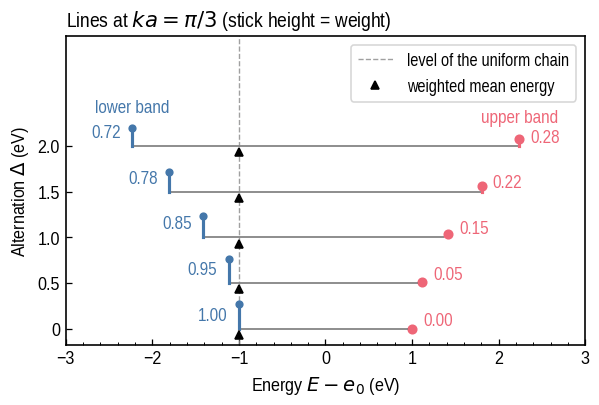

Take a model chain with one orbital per site, spacing $a$, nearest-neighbour hopping $-t$ and site energies alternating between $e_0+\Delta$ and $e_0-\Delta$. What does the alternation do to an electron in the plane wave $|k\rangle$?

The alternating term multiplies the amplitude on site $n$ by $(-1)^n\Delta$, which turns $k$ into $k+\pi/a$. Hence

$$(H-e_0)|k\rangle=\xi|k\rangle+\Delta|k+\pi/a\rangle,\qquad \xi=-2t\cos ka .$$

The partner wave has $-\xi$ in place of $\xi$, so applying $H-e_0$ twice gives $(\xi^2+\Delta^2)|k\rangle$. The two energies are therefore $e_0\pm R$, with $R=\sqrt{\xi^2+\Delta^2}$.

Let $W_\pm$ be the squared overlaps of $|k\rangle$ with the upper and lower band states. The two waves are orthogonal, so $\langle k|H-e_0|k\rangle=\xi$, without any $\Delta$. Written in band states, this is

$$R\,W_+-R\,W_-=\xi,\qquad W_++W_-=1 .$$

Together they give a lever rule:

$$W_-(R+\xi)=W_+(R-\xi).$$

In the figure, each grey line is the lever, the coloured sticks are its loads and the black triangle is its pivot. The matrix element $\langle k|H-e_0|k\rangle$ is the pivot's position. Follow the triangles upward: the levers lengthen, and load moves to the right-hand end by just the amount that keeps the balance point in place.

Now test the rule on the second lever from the top. Its ends lie near $\pm1.8$ eV, so the arms measure about 0.8 and 2.8 eV. The upper band should carry

$$W_+=\frac{R+\xi}{2R}\approx\frac{0.8}{3.6},$$

to be compared with the number printed at the right-hand end.

The arms hold one more result. Their product is

$$(R+\xi)(R-\xi)=\Delta^2,$$

here about $2.24\ \text{eV}^2$. Take the square root and look left: it is the height at which this lever is drawn.